\appendix
\section{Class-dependent shifts in multireference CEPA}

Shifting every class of configurations by the full correlation energy is a wrong way to build a multireference coupled electron pair approximation (CEPA). It counts a second time those products of substitutions that the configuration space already contains. The attempt in Sec.~\ref{sec:wrong} makes this mistake, and its result is wrong. The later sections trace the mistake from its symptom, replace the common shift by one shift for each class, and evaluate the error for a model of the symmetric stretch of H$_2$O with a complete active space of four electrons in four orbitals, CAS(4,4).

\subsection{Classes and projected equations}

The Hamiltonian $H$ is real and symmetric and consists of one- and two-electron terms. The orbitals are orthonormal, fixed, and divided into core, active and external ones. The reference space is spanned by all determinants in which the core orbitals are full, the external orbitals are empty, and the remaining electrons are distributed in any way over the active spin orbitals. A determinant belongs to class $(k,l)$ if it has $k$ holes in the core and $l$ electrons in external orbitals. The reference space is thus class $(0,0)$, and a rearrangement within the active orbitals leaves the class unchanged.

A double substitution in a reference determinant makes at most two core holes and two external particles. Conversely, a determinant of class $(k,l)$ is reached by $\max(k,l)$ substitutions from a suitable reference determinant, since every arrangement of the active electrons, of any spin projection, is available as a starting point. The space of multireference configuration interaction with single and double substitutions (MRCISD) is therefore
\begin{equation}
\mathcal S=\mathrm{span}\{\text{classes }(k,l):\ k\le 2\ \text{and}\ l\le 2\}.
\label{eq:space}
\end{equation}

Let $\Psi_0$ be a normalised eigenvector of $H$ within the reference space, with energy $E_0$. Let the functions $\Phi_I$, each of a definite class, complete $\Psi_0$ to an orthonormal basis of $\mathcal S$. They include the other eigenvectors within the reference space. An eigenfunction of $H$ with energy $E$ and nonzero overlap with $\Psi_0$ is written in intermediate normalisation as
\begin{equation}
\Psi=\Psi_0+\sum_I c_I\Phi_I+\Psi_{\rm out},
\end{equation}
where $\Psi_{\rm out}$ is orthogonal to $\mathcal S$. Define
\begin{equation}
g_I=\langle\Phi_I|H|\Psi_0\rangle,\qquad
M_{IJ}=\langle\Phi_I|H-E_0|\Phi_J\rangle .
\end{equation}
A two-electron operator changes $k$ and $l$ by at most two each, so $H$ does not connect class $(0,0)$ with $\Psi_{\rm out}$. Projecting the Schr\"odinger equation on $\Psi_0$ then gives the correlation energy, here measured from $E_0$, as a sum of class contributions:
\begin{equation}
E_c=E-E_0=\sum_{p,q=0}^{2}e(p,q),\qquad
e(p,q)=\sum_{J\in(p,q)}g_Jc_J .
\label{eq:energy}
\end{equation}
Because $\Psi_0$ is an eigenvector within the reference space, $g_J=0$ in class $(0,0)$, and $e(0,0)=0$. Projection on $\Phi_I$ gives
\begin{equation}
g_I+\sum_J M_{IJ}c_J-E_c\,c_I+R_I=0,\qquad
R_I=\langle\Phi_I|H|\Psi_{\rm out}\rangle .
\label{eq:proj}
\end{equation}
Setting $R_I=0$ yields MRCISD. CEPA instead estimates $R_I$ from product configurations $\Phi_{IJ}$, formed by applying to $\Phi_I$ the substitution that makes $\Phi_J$ from $\Psi_0$. Three premises define the estimate.
\begin{enumerate}
\item[(P1)] A product $\Phi_{IJ}$ that enters $R_I$ has the coefficient $c_Ic_J$.
\item[(P2)] Its matrix element with $\Phi_I$ is $g_J$, the element of the same substitution in the reference state. All other couplings of $\Phi_I$ to $\Psi_{\rm out}$ are dropped.
\item[(P3)] The exclusion principle is not imposed on the sum over $J$. A product that vanishes because it empties or fills a spin orbital twice is counted like any other.
\end{enumerate}
Each product that enters $R_I$ thus contributes $g_Jc_Jc_I$.

\subsection{The wrong attempt}
\label{sec:wrong}

The wrong argument runs as follows. Every substitution $J$ can act on top of $\Phi_I$, and each product contributes $g_Jc_Jc_I$. Summing over all $J$ and using Eq.~\eqref{eq:energy} gives
\begin{equation}
R_I=c_I\sum_{\text{all }J}g_Jc_J=E_c\,c_I
\qquad\text{(wrong)}.
\label{eq:wrongR}
\end{equation}
Every diagonal element is then shifted by the same amount $E_c$, which cancels the term $-E_cc_I$ in Eq.~\eqref{eq:proj}. With a tilde marking the results of this attempt, the equations become linear and, for invertible $M$, have the solution
\begin{equation}
M\tilde c=-g,\qquad \tilde E_c=-g^{\mathsf T}M^{-1}g
\qquad\text{(wrong)}.
\label{eq:wrongE}
\end{equation}

\subsection{The symptom: independent fragments bind}

Take $m$ copies each of two kinds of fragment, $A$ and $B$, with no interaction between any of them. Each fragment has a reference configuration and one substituted configuration. In $A$ an electron pair moves from a core orbital into an empty active orbital, which is class $(2,0)$. In $B$ a pair moves from a filled active orbital into an external one, which is class $(0,2)$. The substituted configurations lie $\omega_A>0$ and $\omega_B>0$ above their references and couple to them with nonzero elements $g_A$ and $g_B$. For one isolated fragment, Eq.~\eqref{eq:wrongE} gives the coefficient and the energy
\begin{equation}
\gamma_F=-\frac{g_F}{\omega_F},\qquad
\eta_F=-\frac{g_F^2}{\omega_F},\qquad F=A,B .
\label{eq:frag}
\end{equation}
The total Hamiltonian is a sum of fragment Hamiltonians, so its eigenvalues are sums of fragment eigenvalues. If Eq.~\eqref{eq:wrongE} respected this separation, it would return the sum of its own fragment energies, $m(\eta_A+\eta_B)$.

Besides $\Psi_0$, the space $\mathcal S$ contains the $m$ configurations with one $A$ substituted, the $m$ with one $B$ substituted, and the $m^2$ with one of each, which are of class $(2,2)$. Configurations with two $A$ or two $B$ substituted have $k\ge4$ or $l\ge4$ and lie outside. By symmetry there are three distinct coefficients, and Eq.~\eqref{eq:wrongE} reads
\begin{equation}
\begin{aligned}
g_A+\omega_A\tilde c_A+m g_B\tilde c_{AB}&=0,\\
g_B+\omega_B\tilde c_B+m g_A\tilde c_{AB}&=0,\\
g_B\tilde c_A+g_A\tilde c_B+(\omega_A+\omega_B)\tilde c_{AB}&=0 .
\end{aligned}
\label{eq:three}
\end{equation}
Solving the first two rows for $\tilde c_A$ and $\tilde c_B$ and inserting them in the third gives $\tilde c_{AB}=\Gamma/\Lambda_m$, where
\begin{equation}
\Gamma=g_Ag_B\Bigl(\frac1{\omega_A}+\frac1{\omega_B}\Bigr),\qquad
\Lambda_m=\omega_A+\omega_B-m\Bigl(\frac{g_B^2}{\omega_A}+\frac{g_A^2}{\omega_B}\Bigr).
\end{equation}
The energy $m(g_A\tilde c_A+g_B\tilde c_B)$ is then
\begin{equation}
\tilde E_c=m(\eta_A+\eta_B)-\frac{m^2\Gamma^2}{\Lambda_m}.
\label{eq:symptom}
\end{equation}
The last term gives the mistake away. For $\Lambda_m>0$ it is a binding energy between fragments that do not interact, and it is present already at $m=1$. Its denominator falls linearly with $m$ and passes through zero as the system grows. At fixed $m$ its leading part, of fourth order in the couplings, is
\begin{equation}
-\frac{m^2\Gamma^2}{\omega_A+\omega_B}
=m^2\bigl(\eta_A\gamma_B^2+\eta_B\gamma_A^2\bigr).
\label{eq:fourth}
\end{equation}
This is quadratic in the number of fragments, and each term multiplies the energy of one kind of fragment by the weight of the other. No term joins two fragments of the same kind. The mistake therefore involves the products of $A$ with $B$, which are the ones inside $\mathcal S$.

\subsection{The faulty line}

The faulty line is Eq.~\eqref{eq:wrongR}. By definition $R_I$ comes from the part of $\Psi$ outside $\mathcal S$, whereas the sum in that equation runs over all products, wherever they lie. A product inside $\mathcal S$ has a coefficient of its own among the unknowns, and its coupling to $\Phi_I$ is already contained in $\sum_JM_{IJ}c_J$.

The double counting can be displayed term by term. Insert the separated coefficients $c_A=\gamma_A$, $c_B=\gamma_B$ and $c_{AB}=\gamma_A\gamma_B$ in the row of Eq.~\eqref{eq:proj} that belongs to one $A$, with $R_I$ from Eq.~\eqref{eq:wrongR}. Since $g_A+\omega_A\gamma_A=0$, the left side is
\begin{equation}
\underbrace{m\eta_B\gamma_A}_{\text{from }M}
-\underbrace{m(\eta_A+\eta_B)\gamma_A}_{E_cc_I}
+\underbrace{m(\eta_A+\eta_B)\gamma_A}_{\text{shift}}
=m\eta_B\gamma_A\ne0 .
\label{eq:double}
\end{equation}
The quantity $m\eta_B\gamma_A$ is supplied twice, by the matrix and by the shift, and is cancelled once. The quantity $m\eta_A\gamma_A$ is supplied by the shift alone and cancels.

Class $(0,0)$ shows the same fault without any model. There $R_I=0$, because $H$ does not connect the reference space with $\Psi_{\rm out}$, yet Eq.~\eqref{eq:wrongR} assigns it the value $E_cc_I$.

\subsection{The mended derivation}

The substitution that makes a function $\Phi_J$ of class $(p,q)$ from $\Psi_0$ consists of $p$ core annihilators, $q$ external creators and operators on active orbitals. It fills no core hole and removes no external electron. Acting on a function $\Phi_I$ of class $(k,l)$, it gives either zero or a function of class $(k+p,\,l+q)$. Under (P3) the vanishing products are assigned to that class too. By Eq.~\eqref{eq:space} the product lies outside $\mathcal S$ if and only if
\begin{equation}
k+p>2\quad\text{or}\quad l+q>2 .
\label{eq:outside}
\end{equation}
One of the two inequalities suffices: the product of two substitutions of class $(0,2)$ has no core hole and still lies outside. The condition depends on $J$ through its class alone, so the admitted terms $g_Jc_J$ add up to whole class contributions. Hence
\begin{equation}
R_I=\Delta_{kl}\,c_I,\qquad
\Delta_{kl}=\sum_{\substack{0\le p,q\le2\\ k+p>2\ \text{or}\ l+q>2}}e(p,q),
\qquad I\in(k,l).
\label{eq:shift}
\end{equation}
The contributions left out of the shift are those whose products are variationally included in $\mathcal S$. Their sum is
\begin{equation}
V_{kl}=E_c-\Delta_{kl}=\sum_{p=0}^{2-k}\ \sum_{q=0}^{2-l}e(p,q).
\label{eq:V}
\end{equation}
With $e(0,0)=0$, the nine shifts are
\begin{equation}
\begin{aligned}
\Delta_{00}&=0,\\
\Delta_{01}&=e(0,2)+e(1,2)+e(2,2),\\
\Delta_{10}&=e(2,0)+e(2,1)+e(2,2),\\
\Delta_{11}&=e(0,2)+e(1,2)+e(2,0)+e(2,1)+e(2,2),\\
\Delta_{02}&=E_c-e(1,0)-e(2,0),\\
\Delta_{20}&=E_c-e(0,1)-e(0,2),\\
\Delta_{12}&=E_c-e(1,0),\\
\Delta_{21}&=E_c-e(0,1),\\
\Delta_{22}&=E_c .
\end{aligned}
\label{eq:nine}
\end{equation}
The full correlation energy is thus the right shift for class $(2,2)$, from which any further hole or particle leads out of $\mathcal S$. The reference space is unshifted, as $R_I=0$ requires.

Let $V$ be the diagonal matrix with entry $V_{kl}$ for each $\Phi_I$ of class $(k,l)$. Equations~\eqref{eq:energy} and \eqref{eq:proj} become
\begin{equation}
(M-V)\,c=-g,\qquad E_c=g^{\mathsf T}c ,
\label{eq:mended}
\end{equation}
to be solved self-consistently, since $V$ depends on $c$. Because $\Delta_{00}=0$, an equivalent statement is that $E_0+E_c$ is an eigenvalue of the MRCISD matrix with $\Delta_{kl}$ added to the diagonal in each class. These equations rest on a complete active space, on the space of Eq.~\eqref{eq:space}, and on (P1)--(P3).

For the independent fragments, $V_{20}=e(0,2)=mg_Bc_B$, $V_{02}=e(2,0)=mg_Ac_A$ and $V_{22}=0$. Equation~\eqref{eq:three} is replaced by
\begin{equation}
\begin{aligned}
g_A+\omega_Ac_A+mg_B\,(c_{AB}-c_Ac_B)&=0,\\
g_B+\omega_Bc_B+mg_A\,(c_{AB}-c_Ac_B)&=0,\\
g_Bc_A+g_Ac_B+(\omega_A+\omega_B)\,c_{AB}&=0 .
\end{aligned}
\end{equation}
With $c_{AB}=c_Ac_B$ the first two rows give $c_A=\gamma_A$ and $c_B=\gamma_B$. The third becomes $c_B(g_A+\omega_Ac_A)+c_A(g_B+\omega_Bc_B)=0$ and is satisfied. The energy is $m(\eta_A+\eta_B)$ for every $m$, and the spurious binding is gone.

The plot below shows the correlation energy divided by $m(\eta_A+\eta_B)$ as a function of $m\gamma^2$, for fragments with $\omega_A=\omega_B$ and $g_A=g_B$, so that $\gamma_A=\gamma_B=\gamma$. With the common shift, Eq.~\eqref{eq:symptom} gives the ratio $1/(1-m\gamma^2)$, which follows the fourth-order result $1+m\gamma^2$ only for small $m\gamma^2$ and grows without bound as $m\gamma^2$ approaches 1. With the class shifts the ratio is 1 at every size, and the excess over this line is the spurious binding.

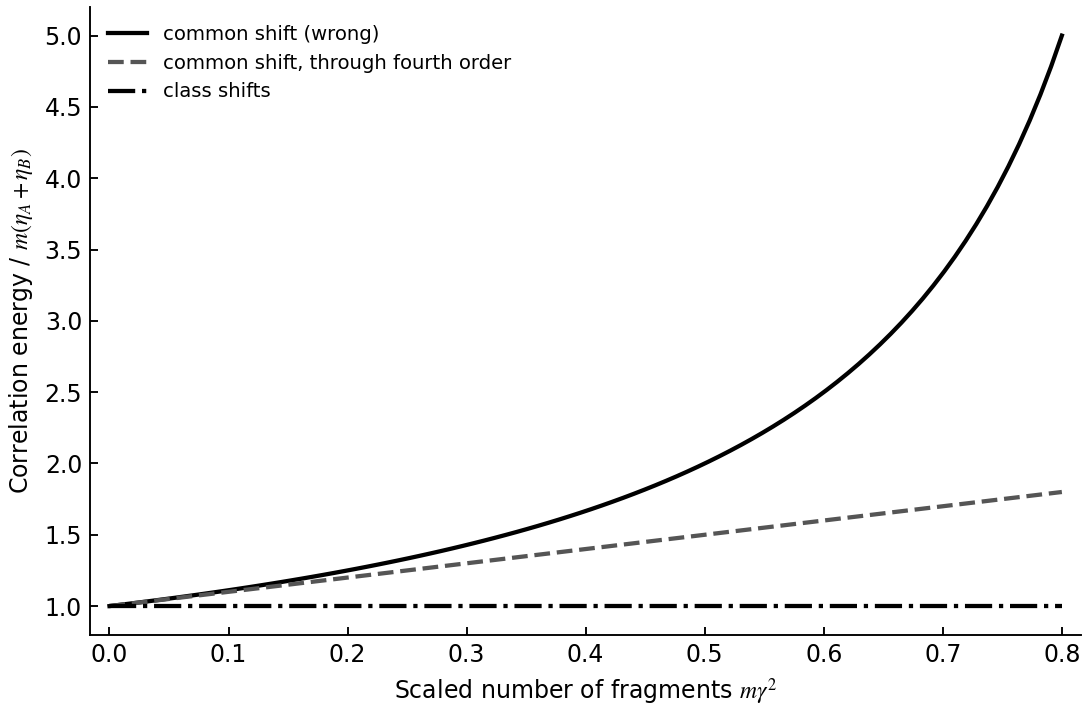

A separate error remains within each fragment, whose lower eigenvalue is
\begin{equation}
\tfrac12\Bigl(\omega_F-\sqrt{\omega_F^2+4g_F^2}\Bigr)
=\eta_F+\frac{g_F^4}{\omega_F^3}+O(g_F^6).
\end{equation}
Its difference from $\eta_F$ comes from (P3). An isolated fragment has no configuration outside $\mathcal S$, but the vanishing product of its substitution with itself still produces the shift $\eta_F$. Summed over the fragments, this error is proportional to $m$ and contributes no binding.

\subsection{A formula for the error}

Let $\delta=\tilde E_c-E_c$ be the error of the common shift relative to the class shifts. Equation~\eqref{eq:wrongE} gives $E_c=g^{\mathsf T}c=-\tilde c^{\mathsf T}Mc$, and Eq.~\eqref{eq:mended} gives $\tilde E_c=g^{\mathsf T}\tilde c=-\tilde c^{\mathsf T}(M-V)c$. Subtraction leaves
\begin{equation}
\delta=\tilde c^{\mathsf T}Vc=\sum_{k,l}V_{kl}\,O_{kl},\qquad
O_{kl}=\sum_{I\in(k,l)}\tilde c_Ic_I .
\label{eq:error}
\end{equation}
Each class contributes its doubly counted energy times the overlap of the two solutions in that class. For the fragments, to lowest order, $O_{20}=m\gamma_A^2$ and $O_{02}=m\gamma_B^2$, and Eq.~\eqref{eq:error} reproduces Eq.~\eqref{eq:fourth}.

The two linear systems also imply $\tilde c=c-M^{-1}Vc$, so that
\begin{equation}
\delta=c^{\mathsf T}Vc-(Vc)^{\mathsf T}M^{-1}(Vc).
\label{eq:sign}
\end{equation}
If $M$ is positive definite and no $e(p,q)$ is positive, neither term on the right is positive. Under these two conditions the common shift gives an energy at or below that of the class shifts.

\subsection{Size of the error in a CAS(4,4) model of the H$_2$O stretch}

The model consists of two identical halves that do not interact, each standing for one O--H bond and one lone pair. A half has four electrons and four orbitals: a core orbital $n$ for the lone pair, an active bonding orbital $\sigma$, an active antibonding orbital $\sigma^*$, and an external orbital $x$. The two bonds together form the CAS(4,4). With $P_i^\dagger$ creating a singlet pair in orbital $i$, the Hamiltonian of a half is assumed to be
\begin{equation}
\begin{split}
h={}&\sum_i\epsilon_iP_i^\dagger P_i
+\bigl(KP_{\sigma^*}^\dagger P_\sigma+vP_{\sigma^*}^\dagger P_n\\
&+wP_x^\dagger P_\sigma+uP_x^\dagger P_n+\text{h.c.}\bigr),
\end{split}
\end{equation}
with pair energies $\epsilon_n=-D$, $\epsilon_\sigma=-2t$, $\epsilon_{\sigma^*}=2t$ and $\epsilon_x=X$. The assumed parameters are $D=15$~eV, $X=40$~eV, $K=4$~eV, $v=3$~eV, $w=4$~eV and $u=5$~eV. The symmetric stretch is represented by lowering $t$ in both bonds through the assumed values 7, 2 and 0.5~eV, with the other parameters fixed. All the results below belong to this model and are not data for the molecule.

The Hamiltonian breaks no pair and conserves the number of pairs in each half. Label the six states of a half by their doubly occupied orbitals, in the order $n\sigma$, $n\sigma^*$, $\sigma\sigma^*$, $nx$, $\sigma x$, $\sigma^*x$. The first two are of class $(0,0)$, the third of class $(2,0)$, the fourth of class $(0,2)$ and the last two of class $(2,2)$. In this basis
\begin{equation}
h=\begin{pmatrix}
-D-2t&K&v&w&u&0\\
K&-D+2t&0&0&0&u\\
v&0&0&0&0&w\\
w&0&0&X-D&0&v\\
u&0&0&0&X-2t&K\\
0&u&w&v&K&X+2t
\end{pmatrix}.
\label{eq:half}
\end{equation}
The reference block has the eigenvalues $-D\mp r$, with $r=\sqrt{4t^2+K^2}$. Its lower eigenvector is $\cos\theta\,|n\sigma\rangle-\sin\theta\,|n\sigma^*\rangle$, where $\sin2\theta=K/r$ and $0<\theta<\pi/4$. The reference $\Psi_0$ is the product of these vectors for the two halves, and $E_0=-2(D+r)$. Along the stretch the antibonding weight $\sin^2\theta$ takes the values 0.019, 0.146 and 0.379.

The two halves give 36 product states, and the full configuration interaction (FCI) energy in this space is twice the lowest eigenvalue of Eq.~\eqref{eq:half}. Of these states, 22 lie in $\mathcal S$: four each in classes $(0,0)$, $(2,0)$ and $(0,2)$, and ten in class $(2,2)$. They form 12 combinations that are symmetric under exchange of the halves, one of which is $\Psi_0$. Classes with odd $k$ or $l$ do not occur, so $V_{00}=E_c$, $V_{20}=e(0,2)$, $V_{02}=e(2,0)$ and $V_{22}=0$. Equation~\eqref{eq:error} reduces to
\begin{equation}
\delta=E_c\,O_{00}+e(0,2)\,O_{20}+e(2,0)\,O_{02}.
\label{eq:parts}
\end{equation}

Equation~\eqref{eq:mended} is solved by starting from $\tilde c$, forming $V$, solving the linear system, and repeating. After four cycles $E_c$ agrees to five figures with the lowest eigenvalue of the shifted MRCISD matrix, measured from $E_0$. Table~\ref{tab:energies} compares the energies, and Table~\ref{tab:parts} resolves the error by class.

\begin{table}[ht]
\centering
\caption{FCI correlation energy of the model and deviations of three approximations from the FCI energy, all in meV.}
\label{tab:energies}
\begin{tabular}{crrrr}
\hline
$t$ (eV) & $E_{\rm FCI}-E_0$ & MRCISD & class shifts & common shift (wrong)\\
\hline
7 & $-2072.8$ & $37.5$ & $-40.4$ & $-59.4$\\
2 & $-2309.2$ & $58.0$ & $-63.8$ & $-103.0$\\
0.5 & $-2092.6$ & $53.6$ & $-57.5$ & $-97.0$\\
\hline
\end{tabular}
\end{table}

\begin{table}[ht]
\centering
\caption{Class contributions from Eq.~\eqref{eq:mended}, the three terms of Eq.~\eqref{eq:parts}, and the error $\delta$ of the common shift, all in meV.}
\label{tab:parts}
\begin{tabular}{lrrr}
\hline
 & $t=7$ eV & $t=2$ eV & $t=0.5$ eV\\
\hline
$e(2,0)$ & $-607.4$ & $-787.0$ & $-661.6$\\
$e(0,2)$ & $-580.8$ & $-619.9$ & $-490.7$\\
$e(2,2)$ & $-924.9$ & $-966.1$ & $-997.8$\\
\hline
$E_c\,O_{00}$ & $-0.01$ & $-2.19$ & $-11.33$\\
$e(0,2)\,O_{20}$ & $-12.38$ & $-25.81$ & $-19.93$\\
$e(2,0)\,O_{02}$ & $-6.60$ & $-11.29$ & $-8.24$\\
\hline
$\delta$ & $-19.00$ & $-39.29$ & $-39.50$\\
\hline
\end{tabular}
\end{table}

At all three points $M$ is positive definite and the three class contributions are negative, so Eq.~\eqref{eq:sign} fixes the sign of $\delta$. MRCISD lies above the FCI energy, the class shifts lead below it, and the common shift leads further below. The deviation left with the class shifts is the error of (P1)--(P3) in this model. The double counting adds to it 0.90\%, 1.7\% and 1.8\% of $E_c$ at the three points.

At the shortest bond length more than nine tenths of $\delta$ comes from classes $(2,0)$ and $(0,2)$, by the mechanism of Eq.~\eqref{eq:double}. On stretching, the gap $2r$ between the two reference states of a half narrows from 29.1~eV to 8.25~eV. The term caused by shifting class $(0,0)$ grows in magnitude and makes up 29\% of $\delta$ at the last point. The error is larger in magnitude at both stretched points than at the first, so it does not cancel in energy differences. Between $t=7$~eV and $t=0.5$~eV the common shift makes the stretching energy of the model 20.5~meV smaller than the class shifts of Eq.~\eqref{eq:shift} do.